Two-centre interference in molecular photoionisation (Cohen-Fano)

An electron that leaves a diatomic orbital can start from either nucleus. The two partial waves interfere, and the bond length R appears in the cross section. The problems below build the formula for orbitals made of two equal s functions and then apply it to the 1σg orbital of H2⁺.

Conventions and premises
- Atomic units: lengths in a0, energies in Eh, ħ = me = 1. The fine-structure constant is α.
- The nuclei are fixed at +R/2 (centre A) and −R/2 (centre B). R is the vector from B to A, and its length is also called R.
- Light is linearly polarised along the real unit vector e and is treated in the dipole approximation, with the operator e·p (velocity form).
- The photoelectron is a plane wave ⟨r|k⟩ = (2π)^(−3/2) exp(ik·r).
- Upper signs belong to the gerade (g) orbital, lower signs to the ungerade (u) orbital.
- Cross sections are per electron in the orbital.

PROBLEM 1. One centre, displaced

An s function φ sits at the position a. Find ⟨k|e·p|φ(r − a)⟩, and evaluate it for φ(r) = √(ζ³/π) exp(−ζr).

Solution. The operator p is Hermitian and the plane wave is its eigenfunction, so p acting to the left gives k:

⟨k|e·p|φ(r − a)⟩ = (e·k) (2π)^(−3/2) ∫ exp(−ik·r) φ(r − a) d³r.

Substituting r = r' + a pulls out a phase:

⟨k|e·p|φ(r − a)⟩ = (e·k) exp(−ik·a) f(k),
f(k) = (2π)^(−3/2) ∫ exp(−ik·r) φ(r) d³r.

Because φ is spherical, f depends on the length k alone. The angular integral of exp(−ik·r) is 4π sin(kr)/(kr), which leaves

f(k) = (2π)^(−3/2) (4π/k) √(ζ³/π) ∫₀^∞ r sin(kr) exp(−ζr) dr.

The radial integral equals 2ζk/(ζ² + k²)². Hence

f(k) = 2√2 ζ^(5/2) / [π (ζ² + k²)²].

Moving the orbital changes the phase of the amplitude and leaves its modulus alone.

PROBLEM 2. The one-centre cross section

Find the cross section σ₁ of a single 1s function for photon energy ω and photoelectron momentum k.

Solution. The plane waves are normalised to δ³(k − k'), and the number of final states per unit energy and solid angle is k. The golden rule then reads

dσ/dΩ = (4π²α k/ω) |⟨k|e·p|i⟩|².

With Problem 1,

dσ₁/dΩ = (4π²α k/ω) (e·k)² f(k)².

The integral of (e·k)² over all directions of k is 4πk²/3. Inserting f² = 8ζ⁵/[π²(ζ² + k²)⁴] gives

σ₁ = 128 π α k³ ζ⁵ / [3 ω (ζ² + k²)⁴], in units of a0².

Here k and ω are kept as separate arguments. When σ₁ serves as the reference for a molecule, it takes the molecule's k, ω and ζ. A free atom with another binding energy has a different ω at the same k, so its cross section is not this σ₁.

PROBLEM 3. Normalising the two-centre orbital

Write the g and u orbitals as ψ± = N± (φA ± φB). Find N±, and find the overlap S = ⟨φA|φB⟩ for 1s functions.

Solution. Since φA and φB are real and normalised,

⟨ψ±|ψ±⟩ = N±² · 2(1 ± S) = 1, so N± = 1/√[2(1 ± S)].

For the overlap use ξ = (rA + rB)/R and η = (rA − rB)/R, where rA and rB are the distances to the nuclei. The volume element is (R³/8)(ξ² − η²) dξ dη dϕ. With s = ζR the integrand is exp(−sξ), and

S = (s³/4) ∫₁^∞ dξ ∫₋₁^1 dη (ξ² − η²) exp(−sξ)
  = (s³/2) ∫₁^∞ (ξ² − 1/3) exp(−sξ) dξ
  = exp(−s) (1 + s + s²/3).

PROBLEM 4. The pattern of a fixed molecule

(a) Find dσ/dΩ for ψ± with R held fixed.
(b) Where are the nodes?
(c) Would the length operator e·r give the same nodes for the g orbital?

Solution. (a) Problem 1 with a = ±R/2 gives

⟨k|e·p|ψ±⟩ = N± (e·k) f(k) [exp(−ik·R/2) ± exp(+ik·R/2)].

The bracket is 2 cos(k·R/2) for g and −2i sin(k·R/2) for u. Squaring, and using N±² = 1/[2(1 ± S)]:

g: dσ/dΩ = (dσ₁/dΩ) · 2cos²(k·R/2)/(1 + S)
u: dσ/dΩ = (dσ₁/dΩ) · 2sin²(k·R/2)/(1 − S)

Both lines are contained in

dσ/dΩ = (dσ₁/dΩ) · [1 ± cos(k·R)]/(1 ± S).

(b) The factor (e·k)² vanishes for emission perpendicular to e. The interference factor adds nodes where k·R is an odd multiple of π for g, and an even multiple of π, including zero, for u. Let θ be the angle between k and R, and λ = 2π/k the electron wavelength. The g condition is then R cos θ = ±λ/2, ±3λ/2, and so on: the path difference between the two centres is a half-integer number of wavelengths.

(c) No. In the plane-wave model the length amplitude is i e·∇ₖ acting on the transform of the orbital, N₊ f(k) · 2 cos(k·R/2). The product rule gives

i N₊ [2 cos(k·R/2) e·∇ₖf − (e·R) sin(k·R/2) f].

At a node of the cosine the second term survives unless e is perpendicular to R. The two operator forms disagree here because the plane wave is not an eigenstate of the Hamiltonian that binds the orbital. The results on this page belong to the velocity form.

PROBLEM 5. All emission directions, molecule still fixed

Let Θ be the angle between e and R, and let x = kR. Integrate the pattern of Problem 4 over the directions of k.

Solution. Write u = cos θ. Averaging the squared cosine of the angle between e and k over the azimuth around R gives

u² cos²Θ + (1 − u²) sin²Θ/2.

The integrated cross section is therefore

σ(Θ) = σ₁ [1 ± A(Θ)]/(1 ± S), A(Θ) = A∥ cos²Θ + A⊥ sin²Θ,

with

A∥ = (3/2) ∫₋₁^1 u² cos(xu) du = 3 [sin x/x + 2 cos x/x² − 2 sin x/x³],
A⊥ = (3/4) ∫₋₁^1 (1 − u²) cos(xu) du = 3 (sin x − x cos x)/x³.

The prefactors are fixed by the one-centre case: without the cosine each integral equals 1. A fixed molecule thus has an interference term that depends on the direction of the polarisation.

PROBLEM 6. Randomly oriented molecules

Average over all directions of R with equal weight.

Solution. Hold k and e fixed and average first. Neither dσ₁/dΩ nor S depends on the direction of R, so one average is needed:

⟨cos(k·R)⟩ = (1/2) ∫₋₁^1 cos(kRu) du = sin(kR)/(kR).

The result depends on the length of k alone, so the integral over emission directions acts on dσ₁/dΩ and produces σ₁:

σ = σ₁ · [1 ± sin(kR)/(kR)]/(1 ± S).

This is the Cohen-Fano formula. Below, F± denotes the factor that multiplies σ₁.

Check with Problem 5. The random average of cos²Θ is 1/3, so the interference term must be (1/3) A∥ + (2/3) A⊥. In this sum the terms in cos x/x² and sin x/x³ cancel, and sin x/x remains.

The angular distribution of the averaged signal is still that of dσ₁/dΩ, proportional to (e·k)². Averaging removes the two-centre nodes from the angular pattern and leaves an oscillation with k.

PROBLEM 7. What the denominator does

Find the limits of F± for small and large kR. Then show that F± averages to one over the momentum distribution of a single s function.

Solution. For kR → 0 the ratio sin(kR)/(kR) tends to 1. Then F₊ → 2/(1 + S), which exceeds one because S < 1 for separated centres, and F₋ → 0. For large kR the oscillating term is bounded by 1/(kR), so F± → 1/(1 ± S). With S > 0 the g factor settles below one and the u factor above one.

For the average, the transform of ψ± has the squared modulus f(k)² [1 ± cos(k·R)]/(1 ± S). Its integral over all k is the norm of ψ±, which is one. Doing the angular part first gives

∫₀^∞ 4πk² f(k)² F±(k) dk = 1.

The function 4πk² f² is the normalised momentum distribution of one s function. Bonding therefore shifts weight between momenta and leaves the total unchanged: the g orbital gains at small k what it loses elsewhere. Because f² is itself normalised, the same equation also yields

S = ∫₀^∞ 4πk² f(k)² sin(kR)/(kR) dk.

Overlap and interference term are thus linked: S is the interference term averaged over the momentum distribution.

PROBLEM 8. Application to H2⁺ 1σg

Describe the 1σg orbital of H2⁺ by ψ₊ with two 1s functions. The model uses an assumed bond length R = 2 a0, an assumed exponent ζ = 1.2 per a0, and an assumed vertical binding energy I = 30 eV. The photon energies are 60, 100 and 200 eV.

(a) Find the averaged cross sections.
(b) Compare molecules parallel and perpendicular to the polarisation at the two higher photon energies.
(c) Locate the two-centre nodes of a fixed molecule at the highest photon energy.
(d) At which photon energy does F₊ have its first minimum?

Solution. (a) The ion has one electron, so the cross section per electron is that of the ion. The overlap follows from s = ζR = 2.40:

S = 0.483, 1/(1 + S) = 0.674.

Energy conservation gives k = √[2(ω − I)] with ω and I in Eh. The steps are then kR, sin(kR)/(kR), F₊, σ₁ and σ = σ₁F₊.

Photon energy 60 eV (kinetic energy 30.0 eV)
  kR = 2.97, sin(kR)/(kR) = 0.0576, F₊ = 0.713
  σ₁ = 5.73 × 10⁻¹⁹ cm², σ = 4.09 × 10⁻¹⁹ cm²

Photon energy 100 eV (kinetic energy 70.0 eV)
  kR = 4.54, sin(kR)/(kR) = −0.217, F₊ = 0.528
  σ₁ = 1.15 × 10⁻¹⁹ cm², σ = 6.08 × 10⁻²⁰ cm²

Photon energy 200 eV (kinetic energy 170 eV)
  kR = 7.07, sin(kR)/(kR) = 0.100, F₊ = 0.742
  σ₁ = 1.09 × 10⁻²⁰ cm², σ = 8.06 × 10⁻²¹ cm²

The cross section falls from each photon energy to the next, while F₊ is lowest at the middle one. Dividing σ by σ₁ exposes the interference. All three values of F₊ lie below one, because sin(kR)/(kR) is smaller than S in each case. The compensating gain required by Problem 7 sits at small k, where F₊ approaches 1.35.

(b) Problem 5 gives σ(Θ)/σ₁ = [1 + A(Θ)]/(1 + S):

At 100 eV: parallel 0.244, perpendicular 0.670.
At 200 eV: parallel 0.926, perpendicular 0.650.

The order reverses between the two energies. At the lower one the perpendicular molecule has the larger cross section, at the higher one the parallel molecule.

(c) The g nodes lie at kR cos θ = ±π, ±3π, and so on. At 200 eV, kR lies between π and 3π, so the first pair is the one that occurs. It forms a cone around the bond with

θ = arccos[π/(kR)] = 63.6°,

together with its mirror image in the plane perpendicular to R.

(d) With x = kR, the derivative of sin x/x is h(x)/x², where h(x) = x cos x − sin x. Since h(0) = 0 and h'(x) = −x sin x, h is negative for 0 < x ≤ π. It then rises from −π at x = π to 2π at x = 2π and crosses zero once. That crossing is the first minimum:

x = 4.493.

The photon energy there is ω = I + x²/(2R²), which is 98.7 eV for the assumed parameters, and F₊ drops to 0.528.

The curves for parallel and perpendicular molecules cross at a photon energy of 143 eV, where the order of their cross sections reverses. Plotted is σ/σ₁ against photon energy for these two orientations and for the random average F₊, with R = 2 a0, ζ = 1.2 per a0 and I = 30 eV held fixed. The vertical line marks the first minimum of F₊.

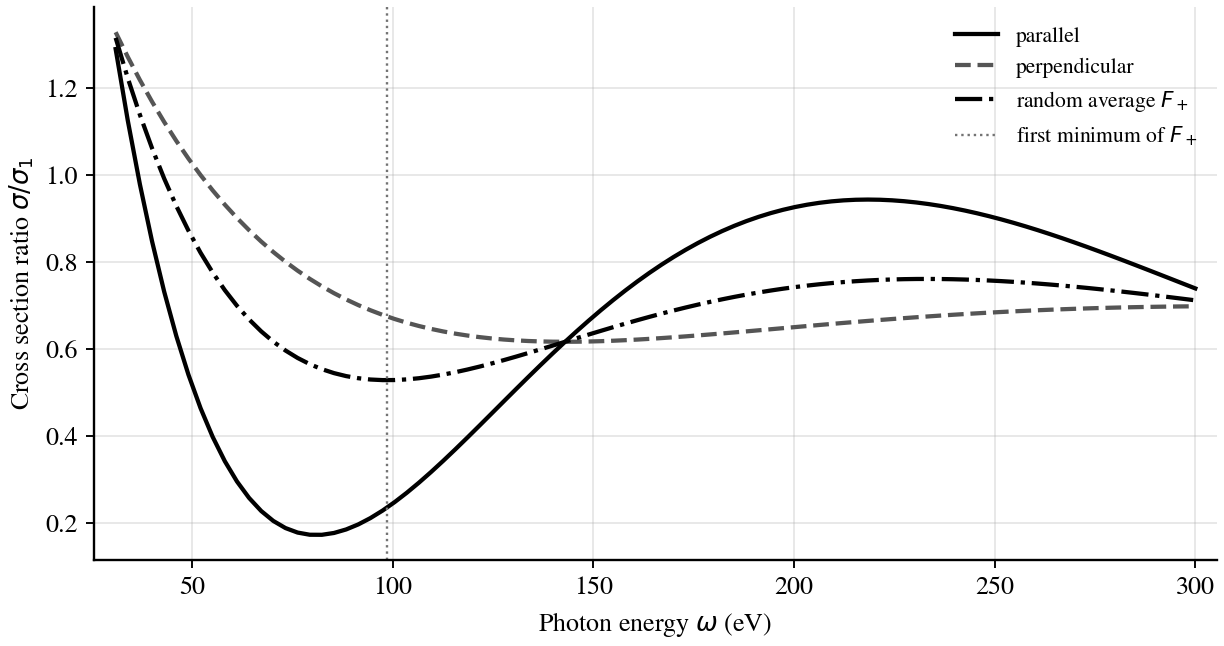

Result for the 1σg orbital, under the premises listed at the top:

σ(H2⁺, 1σg) = σ₁ · [1 + sin(kR)/(kR)]/(1 + S),

with σ₁ taken at the same k, ω and ζ.